## Critical stress of a circular blister

**Student:** A tungsten film covers a circular carbon release patch and is bonded to the substrate everywhere else. The film is in equi-biaxial compression. It can relieve the compression by bulging over the patch, so I say that any compression, however small, makes it buckle.

**Lecturer:** Bulging releases energy through the slope of the film and costs energy through its curvature. Both are quadratic in the deflection, so their ratio does not depend on the amplitude, and this ratio sets a threshold. Here are the premises from which I'll compute it.

1. The film is a homogeneous, isotropic, linearly elastic plate of thickness $h\ll R$, where $R$ is the patch radius. Kirchhoff's assumptions hold: plane stress, and normals that stay straight and normal to the midplane. Young's modulus is $E>0$, Poisson's ratio is $\nu$ with $-1<\nu\le 1/2$, and $E'=E/(1-\nu^2)$.
2. The flat film carries the uniform stress $\sigma_{xx}=\sigma_{yy}=-\sigma$, $\sigma_{xy}=0$. Positive $\sigma$ means compression.
3. The substrate is rigid and $R$ is fixed. With in-plane displacement $\mathbf u$ and upward deflection $w$, the bonded film imposes $\mathbf u=0$, $w=0$ and $\partial w/\partial r=0$ at $r=R$.
4. The patch is flush with the substrate, does not adhere to the film and exerts no friction. The pressure is the same on both faces of the film.
5. Strains and slopes are small. Strains are counted from the flat state and include the terms quadratic in the slope of $w$.

The flat state is stable if every small admissible displacement raises the energy. It is unstable if arbitrarily small displacements lower it.

**Student:** Then write down the energy, including the in-plane displacement. I don't want it dropped without a reason.

**Lecturer:** At height $z$ above the midplane the strain is
$$\varepsilon_{\alpha\beta}=e_{\alpha\beta}-z\,w_{,\alpha\beta},\qquad e_{\alpha\beta}=\tfrac12\left(u_{\alpha,\beta}+u_{\beta,\alpha}+w_{,\alpha}w_{,\beta}\right),$$
where a comma denotes a derivative. Hooke's law in plane stress gives the added stresses $E'(\varepsilon_{xx}+\nu\varepsilon_{yy})$, $E'(\varepsilon_{yy}+\nu\varepsilon_{xx})$ and $E'(1-\nu)\varepsilon_{xy}$. The initial stress does work on the full strain, and the added stress contributes half its product with the strain. The energy change per volume is therefore
$$-\sigma(\varepsilon_{xx}+\varepsilon_{yy})+\frac{E'}{2}\left[(\varepsilon_{xx}+\varepsilon_{yy})^2-2(1-\nu)(\varepsilon_{xx}\varepsilon_{yy}-\varepsilon_{xy}^2)\right].$$
Integrate over $-h/2<z<h/2$. Terms linear in $z$ vanish, and $\int z^2dz=h^3/12$. With
$$D=\frac{E'h^3}{12}$$
the energy change of the film over the patch is
$$\Delta U=-\sigma h\int(e_{xx}+e_{yy})\,dA+S+B,$$
$$S=\frac{E'h}{2}\int\left[(e_{xx}+e_{yy})^2-2(1-\nu)(e_{xx}e_{yy}-e_{xy}^2)\right]dA,$$
$$B=\frac D2\int\left[(\nabla^2w)^2-2(1-\nu)(w_{xx}w_{yy}-w_{xy}^2)\right]dA.$$

**Student:** The first term contains $\nabla\cdot\mathbf u$, which is linear. A linear term beats every quadratic one at small amplitude.

**Lecturer:** Its integral is zero. By the divergence theorem, $\int\nabla\cdot\mathbf u\,dA$ equals the outward flux of $\mathbf u$ through the edge, where $\mathbf u=0$. What remains of $e_{xx}+e_{yy}$ is $\tfrac12|\nabla w|^2$.

The second term in $B$ also integrates to zero, because
$$w_{xx}w_{yy}-w_{xy}^2=\partial_x(w_xw_{yy})-\partial_y(w_xw_{xy}).$$
The right side is a divergence, and its edge flux contains the factor $w_x$. At the clamped edge $w=0$ along the circle and $\partial w/\partial r=0$ across it, so $w_x=0$ there. We are left with
$$\Delta U=\frac D2\int(\nabla^2w)^2dA-\frac{\sigma h}{2}\int|\nabla w|^2dA+S. \tag{1}$$

**Student:** And $S$? It still couples $\mathbf u$ to $w$.

**Lecturer:** Its sign is enough. In terms of the principal values $e_1,e_2$ of $e_{\alpha\beta}$, the bracket in $S$ is $e_1^2+e_2^2+2\nu e_1e_2$, which is positive for $|\nu|<1$ unless $e_1=e_2=0$. Thus $S\ge0$.

Now define
$$k^2=\min_w\frac{\int(\nabla^2w)^2dA}{\int|\nabla w|^2dA},\qquad \sigma_c=\frac{Dk^2}{h}, \tag{2}$$
where the minimum runs over all nonzero clamped deflections. Two cases follow.

- **Below $\sigma_c$.** For $w\ne0$ the first two terms of (1) sum to at least $\tfrac12(\sigma_c-\sigma)h\int|\nabla w|^2dA>0$, and $S\ge0$. For $w=0$ and $\mathbf u\neq0$, the strain cannot vanish throughout, since a rigid motion that is zero on the edge is zero everywhere. Then $S>0$. The flat state is stable.
- **Above $\sigma_c$.** Take $\mathbf u=0$ and $w=a\varphi$, where $\varphi$ attains the minimum. The first two terms equal $-\tfrac12a^2(\sigma-\sigma_c)h\int|\nabla\varphi|^2dA$, while $S$ is proportional to $a^4$. For small enough $a$ the energy falls. The flat state is unstable.

So $\sigma_c$ is the critical stress, and your claim fails if $k^2>0$.

**Student:** You assume that a minimum exists. Perhaps the ratio just creeps down towards zero.

**Lecturer:** Rellich's compactness theorem excludes that. On a bounded disk, clamped deflections with bounded $\int(\nabla^2w)^2dA$ have a subsequence whose gradients converge in the mean square. A minimizing sequence normalized to $\int|\nabla w|^2dA=1$ therefore has a nonzero limit, which attains the minimum. The minimum is positive: a vanishing numerator would make $w$ harmonic, and a harmonic function that is zero on the edge is zero inside.

At the minimum, a change of $w$ by a small multiple of any clamped $\eta$ leaves the ratio stationary:
$$\int\nabla^2w\,\nabla^2\eta\,dA-k^2\int\nabla w\cdot\nabla\eta\,dA=0.$$
Integrate by parts until no derivative acts on $\eta$. The edge terms vanish because $\eta$ and its normal derivative do. Since $\eta$ is arbitrary inside,
$$\nabla^2\nabla^2w+k^2\nabla^2w=0. \tag{3}$$
Elliptic regularity makes $w$ smooth inside the disk.

**Student:** I can finish from here. The solution is $w=AJ_0(kr)$, and $w(R)=0$ requires $J_0(kR)=0$, so $kR=2.4048$.

**Lecturer:** Check the slope. Since $J_0'=-J_1$, your function has the edge slope $-AkJ_1(kR)$, and $J_1(2.4048)=0.519$. The film would have a kink at the edge, which premise 3 forbids. Equation (3) is of fourth order and has a second family of solutions.

To find both families, split the deflection:
$$w=w_1+w_2,\qquad w_1=-\frac{\nabla^2w}{k^2},\qquad w_2=w+\frac{\nabla^2w}{k^2}.$$
Equation (3) gives $\nabla^2w_2=0$. Then $\nabla^2w_1=\nabla^2w=-k^2w_1$. Both parts are smooth because $w$ is smooth.

Expand in the angle $\theta$. Equation (3) and the edge conditions are linear and rotationally symmetric, so each angular component satisfies them separately. For the component $\cos n\theta$, with $n=0,1,2,\dots$, the parts that are regular at the centre are $J_n(kr)$ and $r^n$:
$$w=\left[AJ_n(kr)+Br^n\right]\cos n\theta.$$
The component $\sin n\theta$ has the same radial form.

**Student:** You let $n$ run. The load is axisymmetric, so the buckle should be too.

**Lecturer:** Symmetry of the load does not by itself settle the symmetry of the buckle, so we let the condition decide. Put $x=kR$. Zero deflection and zero slope at the edge, the latter multiplied by $R$, read
$$AJ_n(x)+BR^n=0,\qquad AxJ_n'(x)+nBR^n=0.$$
Subtract $n$ times the first equation from the second:
$$A\left[xJ_n'(x)-nJ_n(x)\right]=0.$$
The recurrence $xJ_n'(x)=nJ_n(x)-xJ_{n+1}(x)$ turns this into
$$-A\,x\,J_{n+1}(x)=0. \tag{4}$$
If $A=0$, the first edge condition gives $B=0$ and there is no buckle. Since $x>0$, a buckle with angular index $n$ requires $J_{n+1}(kR)=0$.

The order has moved up by one. An axisymmetric buckle needs a zero of $J_1$, and a buckle with $n=1$ needs a zero of $J_2$.

**Student:** Then show me that no higher order has an earlier zero.

**Lecturer:** Let $m\ge1$, and use
$$\frac{d}{dx}\left[x^{m+1}J_{m+1}(x)\right]=x^{m+1}J_m(x).$$
The bracket vanishes at $x=0$ and at the first positive zero of $J_{m+1}$. By Rolle's theorem its derivative vanishes somewhere between them, so $J_m$ has a positive zero before the first one of $J_{m+1}$. The first positive zeros therefore increase with the order. For $J_1$ and $J_2$ they are 3.8317 and 5.1356.

The smallest $k$ belongs to $n=0$. With $j=3.8317$, the first positive zero of $J_1$, we have $k=j/R$, and the first edge condition gives $B=-AJ_0(j)$. The buckle is
$$\varphi(r)=J_0\!\left(\frac{jr}{R}\right)-J_0(j), \tag{5}$$
up to a factor. Insert $k=j/R$ and $D=E'h^3/12$ into (2):
$$\boxed{\sigma_c=\frac{Dj^2}{hR^2}=\frac{j^2}{12}\,E'\left(\frac hR\right)^2=1.2235\;E'\left(\frac hR\right)^2}$$

**Student:** I'd like a check that uses no Bessel function.

**Lecturer:** By (2), any clamped shape gives an upper bound on $k^2$. Take $w=(1-s^2)^2$ with $s=r/R$. Then
$$\frac{dw}{ds}=-4s(1-s^2),\qquad R^2\nabla^2w=\frac1s\frac{d}{ds}\left(s\frac{dw}{ds}\right)=-8+16s^2.$$
The ratio becomes
$$k^2R^2\le\frac{\int_0^1(16s^2-8)^2s\,ds}{\int_0^1 16s^2(1-s^2)^2s\,ds}=\frac{32/3}{2/3}=16.$$
Our result is $j^2=14.68$, which lies below this bound, as it must.

**Student:** Here is a better objection. The film rests on carbon. It cannot move down, yet your minimum in (2) includes downward deflections.

**Lecturer:** Look at the sign of (5). Its slope is $-(j/R)J_1(jr/R)$. The function $J_1$ is positive between zero and $j$, so $\varphi$ decreases from the centre to the edge. It is zero at the edge, hence positive everywhere inside. Above $\sigma_c$ the film can lower its energy by lifting off with $a>0$, without touching the patch.

Below $\sigma_c$ every deflection already raises the energy. A patch that blocks downward motion removes some deflections from the competition, and a patch that yields elastically adds a nonnegative energy. Neither can destabilize the flat film. The threshold is the same with the patch as without it.

**Student:** One thing still bothers me. The compression is equi-biaxial, so I expected the biaxial modulus $E/(1-\nu)$ instead of $E'$.

**Lecturer:** The biaxial modulus relates the stress to the equi-biaxial elastic strain in the flat film. The critical stress comes from the bending stiffness $D$, which contains $E'$. If you specify the load by the equi-biaxial compressive elastic strain $\epsilon$, then $\sigma=E\epsilon/(1-\nu)$, and the threshold becomes
$$\epsilon_c=\frac{(1-\nu)\sigma_c}{E}=\frac{j^2}{12(1+\nu)}\left(\frac hR\right)^2.$$
Young's modulus cancels, and Poisson's ratio stays.

**Student:** Let's put in numbers. The tungsten film is 200 nm thick, the patch radius is 8 µm, and the compressive stress is 0.5 GPa at room temperature. But tungsten is a cubic crystal, and premise 1 asks for an isotropic film.

**Lecturer:** We assume a dense film of randomly oriented grains, homogeneous on the scale of $h$, with the elastic constants of the bulk crystal. The room-temperature values compiled by Blaschke are $C_{11}=522.39$ GPa, $C_{12}=204.37$ GPa and $C_{44}=160.58$ GPa. For such an aggregate of cubic grains the bulk modulus is
$$\kappa=\frac{C_{11}+2C_{12}}{3},$$
which gives 310.4 GPa. By Hill's theorem the shear modulus $G$ lies between the Reuss and Voigt averages,
$$G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})},\qquad G_V=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$
They are 159.948 GPa and 159.952 GPa.

**Student:** The formula wants $E'$, not $\kappa$ and $G$.

**Lecturer:** Use the isotropic relations $E=9\kappa G/(3\kappa+G)$ and $\nu=(3\kappa-2G)/(6\kappa+2G)$. They give
$$E'=\frac{4G(3\kappa+G)}{3\kappa+4G},\qquad \frac{\partial E'}{\partial G}=\frac{4(9\kappa^2+6\kappa G+4G^2)}{(3\kappa+4G)^2}>0.$$
Since $E'$ increases with $G$, the two averages also bound $E'$. The upper bound exceeds the lower by 0.0017 percent. We take the Voigt value, $E'=444.4$ GPa.

The critical stress of the model film is then
$$\sigma_c=\frac{j^2}{12}E'\left(\frac hR\right)^2=0.340\ \text{GPa}.$$

**Student:** The film carries 0.5 GPa, which is more. So it buckles over this patch. How small must the patch be to keep it flat?

**Lecturer:** Set $\sigma_c=\sigma$ and solve for the radius:
$$R_c=jh\sqrt{\frac{E'}{12\,\sigma}}.$$
For your film this is 6.60 µm. Under the stated premises, the film stays flat over a patch of smaller radius and buckles over one of larger radius.

How does the critical stress depend on the patch radius, and where does it meet the stress in your film? The curve shows $\sigma_c$ for the thickness $h=200$ nm and $E'=444.4$ GPa: below it the film is flat, above it the film buckles. It falls as $1/R^2$ and crosses the horizontal line at your film's stress of 0.5 GPa where $R=R_c$.

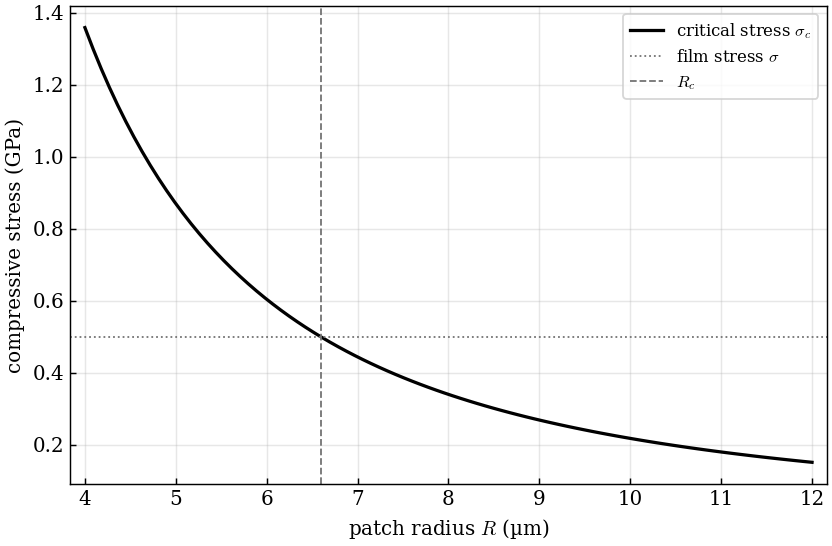

